Induced moments at a Co/Pt(111) interface: how their anisotropy falls with temperature

In an ideal Co/Pt(111) interface each Pt site of the boundary layer touches three Co sites. The Pt moment is induced by those neighbours, and the Pt site supplies an anisotropy energy quadratic in that moment. This guide derives the temperature law of that energy for N equivalent neighbours:

K(T)/K(0) = (1 − 1/N) m² + (1/N) m³ at low temperature,

where m is the reduced magnetisation of the Co sites. Two derivations follow. At each "Predict", cover the text below and write down your answer before reading on.

1. The model and its conventions

Each Co neighbour i carries a classical unit vector sᵢ. Their sum is S = s₁ + … + s_N. The induced Pt moment is linear in the neighbours, with equal weights and no dependence on direction:

μ = (p/N) S.

Here p is the length of the Pt moment when all neighbours are parallel. Let e be the unit vector along the interface normal. The anisotropy energy of one Pt site is

E = −(D/p²)(e·μ)² = −(D/N²)(e·S)², with D > 0.

The positive sign of D makes the normal the easy axis.

The Co magnetisation points along a unit vector n, at an angle θ to the normal, so cos θ = e·n. In mean field, a Co vector has the energy −J m n·sᵢ, where J > 0 is the molecular-field energy at saturation. The N neighbours are then statistically independent, each with the Boltzmann weight

exp(x n·sᵢ), x = J m/(k_B T), ⟨sᵢ⟩ = m n.

The anisotropy constant per Pt site is the free-energy difference

K(T) = F(θ = π/2) − F(θ = 0).

K counts the Pt term alone. An anisotropy of the Co sites themselves would be a separate addition.

We work to first order in D. The free energy F₀ without anisotropy does not depend on n, because all vectors can be rotated together. It is also stationary with respect to m, so a change of m proportional to D alters the free energy at order D². The first-order result is therefore

F(n) = F₀ − (D/N²)⟨(e·S)²⟩,

with the average taken in the unperturbed mean-field state.

Predict: which part of ⟨(e·S)²⟩ matters for K?

The unperturbed state is symmetric about n, and the averaged quantity is quadratic in e. It must therefore have the form

⟨(e·S)²⟩ = B + A cos²θ.

B drops out of the free-energy difference, which leaves

K(T) = D A/N².

At T = 0 every sᵢ equals n, so (e·S)² = N² cos²θ and A = N². Hence K(0) = D and

K(T)/K(0) = A/N².     (1)

Both derivations have the same task: find A.

Predict: the mean Pt moment is p m n. Does the anisotropy therefore fall as m²?

That answer would replace the mean of a square by the square of a mean. The two differ by the variance of e·S. If this variance depends on θ, it contributes to K.

2. First derivation: count the pairs

Expand the square:

(e·S)² = Σᵢ (e·sᵢ)² + Σ_{i≠j} (e·sᵢ)(e·sⱼ).

There are N self terms and N(N − 1) ordered cross terms.

Predict: what is the average of one cross term?

Independent neighbours have factorising averages:

⟨(e·sᵢ)(e·sⱼ)⟩ = (m cos θ)(m cos θ) = m² cos²θ.

The cross terms contribute N(N − 1) m² to A.

A self term contains the same vector twice, so it does not factorise. Let u = n·s, and let φ be the azimuth of s about n. Then

e·s = u cos θ + √(1 − u²) sin θ cos φ.

Square this and average over φ. The term linear in cos φ vanishes, and cos²φ averages to 1/2:

u² cos²θ + (1/2)(1 − u²) sin²θ
= (1/2)(1 − u²) + (1/2)(3u² − 1) cos²θ.

The factor of cos²θ is the second Legendre polynomial P₂(u) = (3u² − 1)/2. Each self term contributes ⟨P₂⟩ to A, so

A = N(N − 1) m² + N⟨P₂⟩,

and by equation (1)

K(T)/K(0) = (1 − 1/N) m² + (1/N)⟨P₂⟩.     (2)

What remains is a one-vector problem. The area element on the sphere is du dφ, so u has a density proportional to exp(xu) between −1 and 1. The normalising integral is

∫ exp(xu) du = (2/x) sinh x.

Integration by parts gives

∫ u exp(xu) du = (2/x) cosh x − (1/x) ∫ exp(xu) du.

Division by the normalising integral yields

m = coth x − 1/x.     (3)

Predict: use the same step on u². Can the answer be written with m and x alone?

The boundary term is now (2/x) sinh x, which equals the normalising integral. Thus

⟨u²⟩ = 1 − 2m/x,
⟨P₂⟩ = 1 − 3m/x.     (4)

Now take low temperature. As T falls to zero, m tends to 1 and x = J m/(k_B T) grows without bound. The identity

coth x = 1 + 2/(exp(2x) − 1)

shows that coth x differs from 1 by an exponentially small term. Dropping that term gives

m = 1 − 1/x.

Equation (4) becomes

⟨P₂⟩ = 1 − 3/x + 3/x².

Predict: which power of m has the same first two corrections?

The cube is

m³ = (1 − 1/x)³ = 1 − 3/x + 3/x² − 1/x³.

Therefore

⟨P₂⟩ = m³ + (1 − m)³,

apart from exponentially small terms. The two sides of ⟨P₂⟩ ≈ m³ agree through second order in 1 − m. Insertion in equation (2) gives

K(T)/K(0) = (1 − 1/N) m² + (1/N) m³,

with a remainder (1 − m)³/N. This completes the first derivation.

3. Second derivation: differentiate the cluster's partition function

This route never separates self terms from cross terms. It treats the neighbours as one cluster and asks how its partition function bends when a field changes.

Let h be a dimensionless field vector of length h, and define

Z(h) = ∫ ds₁ … ds_N exp(h·S).

The mean-field state is recovered at h = x n. Each derivative with respect to a component of h brings down the same component of S, so

⟨S_a S_b⟩ = (1/Z) ∂²Z/∂h_a ∂h_b.

Predict: Z depends on the length of h but not on its direction. What form does its matrix of second derivatives take?

Let a prime denote d/dh. The first derivative is Z′ h_a/h. Differentiating again, with n_a = h_a/h, gives

∂²Z/∂h_a ∂h_b = Z″ n_a n_b + (Z′/h)(δ_ab − n_a n_b).

The first part describes a change along the field, and the second a change across it. Contracting both indexes with e gives

⟨(e·S)²⟩ = Z′/(hZ) + [(Z″ − Z′/h)/Z] cos²θ.

The coefficient sought is therefore

A = (Z″ − Z′/h)/Z.     (5)

Now use independence. The integral is a product of N equal factors:

Z = z^N, z = 4π (sinh h)/h.

Let g = (ln z)′ = coth h − 1/h. Since ∂Z/∂h = Z⟨n·S⟩, this g is the reduced magnetisation m at h = x. The derivatives of Z = z^N are

Z′/Z = N g,
Z″/Z = N² g² + N g′.

Predict: insert these in equation (5) and divide by N². Which term corrects the guess m²?

The result is

K(T)/K(0) = g² + (1/N)(g′ − g/h).     (6)

The correction has a direct meaning. For one neighbour, g′ is the variance of the component along n, and g/h is the variance of a component across n. The anisotropy therefore depends on the difference between longitudinal and transverse fluctuations. The variance of a sum of N independent vectors grows as N, while the squared mean grows as N². Their ratio is the origin of the factor 1/N.

At low temperature, drop the exponentially small part of coth h and of its derivative. Then

g = m = 1 − 1/h, g′ = 1/h².

Since 1/h = 1 − m, the difference of variances is

g′ − g/h = (1 − m)² − m(1 − m)
= −(1 − m)(2m − 1).

Predict: can 2m − 1 be replaced by a square plus a small term?

Expansion of (1 − m)² shows that 2m − 1 = m² − (1 − m)². Hence

g′ − g/h = −m²(1 − m) + (1 − m)³
= m³ − m² + (1 − m)³.

Equation (6) now reads

K(T)/K(0) = m² + (1/N)(m³ − m²) + (1 − m)³/N.

Through second order in 1 − m this is

K(T)/K(0) = (1 − 1/N) m² + (1/N) m³.

The second derivation has reached the same law with the same remainder.

4. Read the law for three neighbours

For N = 3,

K(T)/K(0) = (2m² + m³)/3.

Predict: if this were written as one power of m near saturation, what would the exponent be?

The local exponent is the slope of ln K against ln m. At m = 1 it is

2(1 − 1/N) + 3/N = 2 + 1/N.

For three neighbours the exponent is 7/3. The law itself is a sum of two powers, so this single exponent describes the first-order fall from saturation.

The law also has simple bounds. For 0 < m < 1 and N > 1,

law − m³ = (1 − 1/N) m²(1 − m) > 0,
m² − law = (1/N) m²(1 − m) > 0.

It therefore lies between m³ and m².

For a numerical model of the interface, take an assumed molecular-field energy J = 300 meV and an assumed zero-temperature anisotropy D = 0.5 meV per Pt site. These numbers define a model, and the values below belong to it. At each temperature, solve

x = [J/(k_B T)](coth x − 1/x)

for its positive root. Then obtain m from equation (3). "Mean field" below means equation (2) with ⟨P₂⟩ from equation (4), and "law" means the low-temperature form.

At 150 K:
x = 22.16, m = 0.9549
mean field K/K(0) = 0.89811, law = 0.89808

At 300 K:
x = 10.50, m = 0.9048
mean field K/K(0) = 0.79288, law = 0.79259

At 450 K:
x = 6.556, m = 0.8475
mean field K/K(0) = 0.68289, law = 0.68171

At 300 K the law gives K = 0.396 meV per Pt site. The guess m² would give 0.409 meV, and m³ would give 0.370 meV.

Predict: how should the difference between the mean-field value and the law change on heating?

The remainder is (1 − m)³/N, so it grows as m falls. The difference is 2.9 × 10⁻⁴ at 300 K and 0.0012 at 450 K.

The mean-field curve and the law run together at the cool end, then separate on heating, with the law below. Both are plotted against temperature for N = 3 and J = 300 meV. The curves of m² and m³ enclose them from above and below.

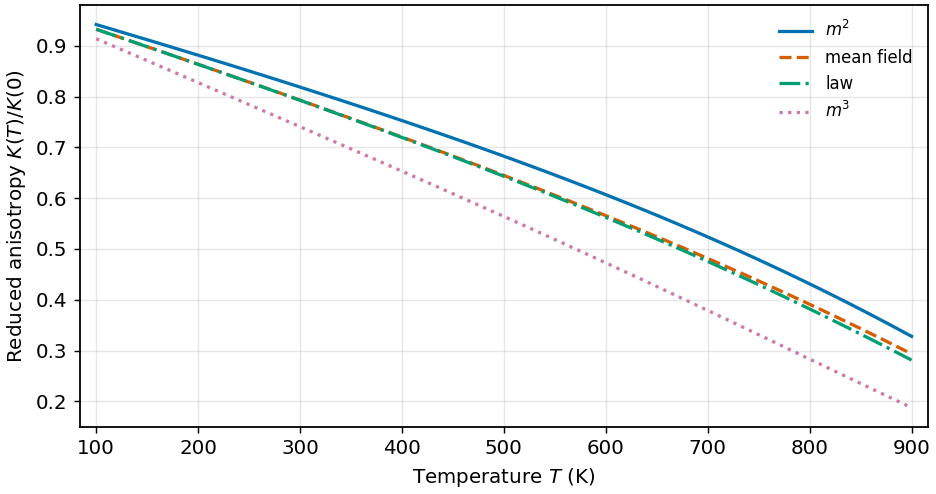

5. What each route assumes

Both routes share these premises:

- The Pt moment responds linearly to its N neighbours, with equal weights and a response independent of direction.
- The Pt anisotropy is quadratic in that moment and is treated to first order in D.
- D and p/N do not themselves change with temperature.
- The neighbours are classical unit vectors with the same mean-field distribution.
- The final replacement by powers of m keeps terms through second order in 1 − m.

The pair-counting route uses independence at its first averaging step, where a cross term becomes m² cos²θ. Equation (2) then needs a one-site distribution symmetric about n, but not a particular shape for it. The Boltzmann weight enters when ⟨P₂⟩ is related to m.

The partition-function route uses an exponential weight with a linear field from the start. Equation (5), however, does not need independent neighbours. Suppose the integrand also contained a factor that depends on the vectors but stays unchanged when all are rotated together. Z would still depend on the length of h alone, and equation (5) would still follow. Independence enters later, at Z = z^N.

The routes thus place the same two premises, independence and the Boltzmann weight, at different steps.

6. Two checks to work yourself

Check 1. Keep the same one-site distribution, but lock all N neighbours parallel to one another at every instant. Predict the new law before calculating.

Solution. Now sᵢ = s for every i, so S = N s and (e·S)² = N²(e·s)². The azimuthal average in section 2 gives A = N²⟨P₂⟩. Therefore K(T)/K(0) = ⟨P₂⟩, which becomes m³ through second order in 1 − m. The m² part of the original law came from neighbours that fluctuate independently.

Check 2. A model memory pillar has an assumed number of 5000 interface Pt sites. Its magnetisation rotates uniformly, and the Pt term is its sole anisotropy. Find the barrier divided by k_B T at 300 K and at 450 K.

Solution. The angular part of the free energy is −n_Pt K cos²θ, where n_Pt is the number of Pt sites. Rotation from the normal to the plane costs n_Pt K, so the stability factor is

Δ = n_Pt K(T)/(k_B T).

With K from the law, Δ = 76.6 at 300 K and Δ = 43.9 at 450 K. Their ratio is

Δ(450 K)/Δ(300 K) = 0.573.

This ratio is the product of two factors: 0.860 from the anisotropy and 0.667 from the thermal energy in the denominator.